Dear colleague,

The ratio of the release voltage $V_r$ of your capacitive switch to its pull-in voltage $V_p$ follows from a model with one moving coordinate. Let $g$ be the air gap at zero voltage, $t$ the thickness of the dielectric, $\varepsilon_r$ its relative permittivity, and $d=t/\varepsilon_r$. A plate on a linear spring without adhesion then obeys

$$\left(\frac{V_r}{V_p}\right)^2=\frac{27\,g\,d^2}{4\,(g+d)^3},\qquad d\le 2g. \tag{1}$$

For $d\ge 2g$ the travel is stable all the way to contact, and the switch closes and opens at the same voltage. I will derive both statements, put in numbers for your geometry, and compare them with the criterion for a general spring.

**The model**

I replace the membrane by a rigid conducting plate of area $A$ on a spring of stiffness $k$. Its displacement $x$ toward the fixed electrode runs from $0$ to $g$, where it meets the flat dielectric covering that electrode. The premises are these:

- The field is normal to the plates and uniform in each layer, with no fringing.
- The dielectric is linear, insulating and free of trapped charge.
- Its surface can push on the plate but cannot pull, so there is no adhesion.
- An ideal source fixes the potential difference $V\ge0$, which is swept slowly.
- The motion is overdamped and free of noise, so the plate slides downhill in energy to the nearest minimum.

Air and dielectric are capacitors in series, which gives

$$C(x)=\frac{\varepsilon_0A}{g+d-x}.$$

When the capacitance changes by $\Delta C$ at fixed $V$, the field gains the energy $V^2\Delta C/2$ while the source supplies $V^2\Delta C$. The potential that governs the plate, source included, is therefore

$$G(x)=\tfrac12kx^2-\tfrac12C(x)V^2 .$$

With primes for derivatives in $x$, its slope can be written as

$$G'(x)=\tfrac12C'(x)\left[V_e^2(x)-V^2\right],\qquad V_e^2(x)=\frac{2k}{\varepsilon_0A}\,x\,(g+d-x)^2. \tag{2}$$

Here $V_e(x)$ is the voltage that balances the spring at $x$. Since $C'>0$, the plate moves toward the dielectric when $V>V_e(x)$ and away from it when $V<V_e(x)$. At an equilibrium $G''=\tfrac12C'\,(V_e^2)'$, so the equilibrium is stable where $V_e$ rises with $x$ and unstable where it falls.

**Pull-in and release**

Differentiating gives

$$(V_e^2)'=\frac{2k}{\varepsilon_0A}\,(g+d-x)(g+d-3x),$$

so $V_e$ rises up to $x_p=(g+d)/3$ and falls beyond it. This maximum lies before contact when $d<2g$, the case I take first. As you raise the voltage, the plate follows the rising branch until it reaches $x_p$, at

$$V_p^2=\frac{8k\,(g+d)^3}{27\,\varepsilon_0A}. \tag{3}$$

Above $V_p$ the slope $G'$ is negative over the whole gap, and the plate jumps to contact.

In contact the surface supplies the reaction force $-G'(g)$, which cannot be negative. By Eq. (2) the plate stays down as long as $V\ge V_e(g)$, and it is released at

$$V_r^2=\frac{2k\,g\,d^2}{\varepsilon_0A}. \tag{4}$$

Dividing Eq. (4) by Eq. (3) cancels $k$ and $A$ and gives Eq. (1). Between $V_r$ and $V_p$ the potential has two minima, one on the rising branch and one at contact, separated by a maximum on the falling branch. The direction of the sweep decides which minimum the plate occupies, and this is the hysteresis.

To find where the released plate lands, put $x=gs^2$ with $s>0$ in $V_e(x)=V_r$. The square root of that equation factorises as $(1-s)\,[\,gs(1+s)-d\,]=0$. The root $s=1$ is the contact itself, and the other positive root gives the landing point:

$$x_r=gs^2,\qquad s=\tfrac12\left(\sqrt{1+4d/g}-1\right).$$

**How the loop closes**

Equation (1) can be rearranged to

$$1-\left(\frac{V_r}{V_p}\right)^2=\frac{(2g-d)^2\,(g+4d)}{4\,(g+d)^3}.$$

The voltage window thus shrinks quadratically as $d$ approaches $2g$. At $d=2g$ both $x_p$ and $x_r$ equal $g$, and both jumps have zero length.

For $d>2g$ the maximum of $V_e$ lies beyond contact. Every position in the gap is then a stable equilibrium at its own voltage, and the plate touches down and lifts off at the voltage of Eq. (4). Equation (3) refers in this case to a position that the plate cannot reach, which is why Eq. (1) is restricted to $d\le2g$.

For $d<2g$ each jump takes place at fixed voltage and dissipates the drop in $G$. Evaluating $G(x_p)-G(g)$ at $V_p$, and $G(g)-G(x_r)$ at $V_r$, gives

$$W_p=\frac{k\,(2g-d)^3}{54\,d},\qquad W_r=\tfrac12kg^2\,(1-s)^3(1+s).$$

The stored energy returns to its initial value after a cycle. Hence $W_p+W_r$ equals the net work $\oint V\,dQ$ of the source, the area of the loop traced by the charge $Q=CV$ against voltage. Both terms vanish at $d=2g$.

**Numbers for your geometry**

Your gold membrane is separated by a gap of 3 µm from 200 nm of silicon nitride. I represent the nitride by a model dielectric with an assumed $\varepsilon_r$ of 7. For the membrane I assume a square plate of side 100 µm and a stiffness of 10 N/m. The results below belong to this model.

The equivalent thickness $d$ is 28.6 nm. The plate travels stably through 1.01 µm and pulls in at 30.5 V. It stays down until the voltage has fallen to 0.744 V, and then returns to within 0.267 nm of its rest position. The ratio $V_r/V_p$ is 0.0244. Closing dissipates 1380 pJ and opening 44.2 pJ.

The table keeps $g$, $k$ and $A$ fixed and increases $d$, starting from your value.

| $d/g$ | Stable travel divided by $g$ | Closing voltage (V) | Release voltage (V) | Release over closing |
|---|---|---|---|---|
| 0.00952 | 0.337 | 30.5 | 0.744 | 0.0244 |
| 1/10 | 0.367 | 34.7 | 7.81 | 0.225 |
| 1 | 0.667 | 85.0 | 78.1 | 0.919 |
| 2 | 1 | 156 | 156 | 1 |
| 3 | 1 | 234 | 234 | 1 |

Removing the hysteresis at your gap would take a dielectric thickness of $2g\varepsilon_r$, which is 42 µm.

You can test Eq. (1) without knowing $\varepsilon_r$. The ratio of the closed capacitance to the capacitance at zero voltage is $r=C(g)/C(0)=1+g/d$, and in terms of it

$$\left(\frac{V_r}{V_p}\right)^2=\frac{27\,(r-1)}{4\,r^3},\qquad r\ge\tfrac32. \tag{5}$$

A constant stray capacitance in parallel leaves $C'$ and both voltages unchanged, so subtract it before forming $r$. In the model $C(0)$ is 29.2 fF and $C(g)$ is 3.10 pF, which makes $r$ equal to 106. Under my premises, any switch with $r>3/2$ is hysteretic.

**Comparison with the general criterion**

Keep the single coordinate and the contact at $x=g$, but allow any smooth elastic energy $U(x)$ and capacitance $C(x)$, with $U'(0)=0$, $U'>0$ for $x>0$, and $C'>0$. The first part of Eq. (2) still holds, now with $V_e^2=2U'/C'$. Suppose that $V_e$ either rises throughout the gap or rises to a single maximum and then falls. The switch then closes at the largest value of $V_e$ in the gap and opens at $V_e(g)$. These differ when $V_e$ is falling at contact, which by logarithmic differentiation is the case if

$$\frac{U''(g)}{U'(g)}<\frac{C''(g)}{C'(g)}. \tag{6}$$

For the linear spring and the parallel plate, the left side is $1/g$ and the right side is $2/d$, and we recover $d<2g$.

To see what depends on the spring, keep the parallel plate and take a restoring force proportional to $x^n$, with $n\ge1$. Then $V_e^2\propto x^n(g+d-x)^2$ peaks at $x=n(g+d)/(n+2)$, Eq. (6) becomes $d<2g/n$, and within that range

$$\left(\frac{V_r}{V_p}\right)^2=\frac{(n+2)^{n+2}}{4\,n^n}\,\frac{g^n d^2}{(g+d)^{n+2}}.$$

The case $n=1$ is Eq. (1). A purely cubic spring with your $g$ and $d$ gives $V_r/V_p$ equal to 0.0500 instead of 0.0244, and its loop closes at $d=2g/3$. For every such spring the hysteresis comes from a maximum of $V_e$ before contact, and the voltage ratio is independent of the spring's strength and of the plate area. The factor $27/4$ in Eqs. (1) and (5) and the threshold $d=2g$ belong to the linear spring.

The plot below shows the ratio of release to closing voltage for the linear and the cubic spring as a function of $d/g$, the only parameter on which either curve depends. Both ratios grow in proportion to $d/g$ for a thin dielectric and then level off at 1, where the loop closes: at $d=2g$ for the linear spring and at $d=2g/3$ for the cubic one. Your switch, at $d/g$ equal to 0.00952, lies far inside the hysteretic range for either spring.

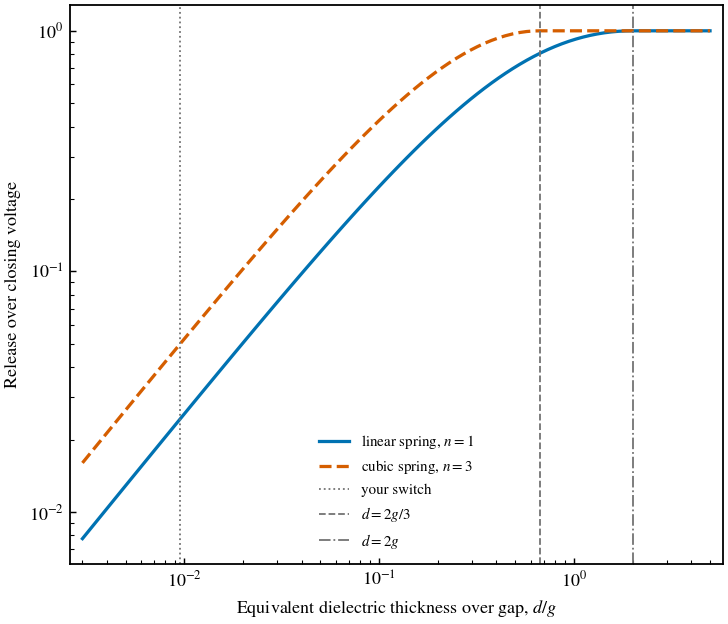

